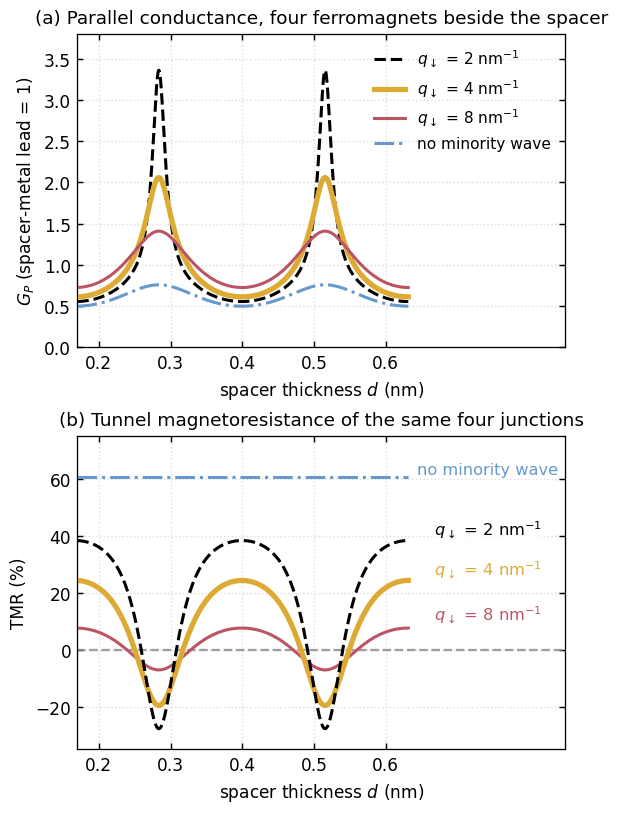

# Magnetoresistance from parallel conductance

The curves come from a free-electron model of ferromagnet / spacer / thick barrier / ferromagnet, for electrons at normal incidence without spin flips. Only $q_\downarrow$, the minority wavevector in the ferromagnet beside the spacer, differs between junctions. In the blue one, no minority wave propagates there.

## Derivation

Behind a thick barrier, each spin's transmission factorizes: $\alpha$ for the spacer side, $\beta$ for the far electrode. Reversing the far magnetization exchanges its two factors:

$$G_P=\alpha_\uparrow\beta_\uparrow+\alpha_\downarrow\beta_\downarrow,\qquad G_{AP}=\alpha_\uparrow\beta_\downarrow+\alpha_\downarrow\beta_\uparrow.$$

Let $B$ be the blue conductance in (a). With $\alpha_\downarrow=0$, it is $B=\alpha_\uparrow\beta_\uparrow$. Its antiparallel partner is $B/\rho$, where $\rho=\beta_\uparrow/\beta_\downarrow$, so the blue TMR is $\rho-1$ at every thickness $d$. That is the flat line in (b).

In the other junctions, the height above blue is the minority current, $G_P-B=\alpha_\downarrow\beta_\downarrow$. Reversal multiplies it by $\rho$. Hence

$$\boxed{\mathrm{TMR}=\frac{G_P}{B/\rho+\rho\,(G_P-B)}-1}$$

Once $\rho$ is known, two parallel conductances at the same $d$ give the TMR.

## Test

The flat line gives $\rho\approx1.6$. At the first yellow peak in (a), read $G_P\approx2.05$ and $B\approx0.75$:

$$G_{AP}\approx\frac{0.75}{1.6}+1.6\times1.30\approx2.55,\qquad \mathrm{TMR}\approx\frac{2.05}{2.55}-1\approx-20\%.$$

Go straight down to the yellow curve in (b) to check it. At this peak the minority wave adds 1.30 to a blue 0.75; in the trough at 0.4 nm it adds only about 0.1 to 0.5. Reversal enlarges the minority current and shrinks the majority current, so the TMR is lowest where the minority share is largest, at the conductance peak.

A sharper test needs no arithmetic. The boxed formula doesn't contain $q_\downarrow$, and $B$ and $\rho$ are common to all the junctions. Two curves that meet in (a) must therefore meet in (b) at the same $d$. Follow black and yellow down either flank of a conductance peak to their crossing, then look for its partner below.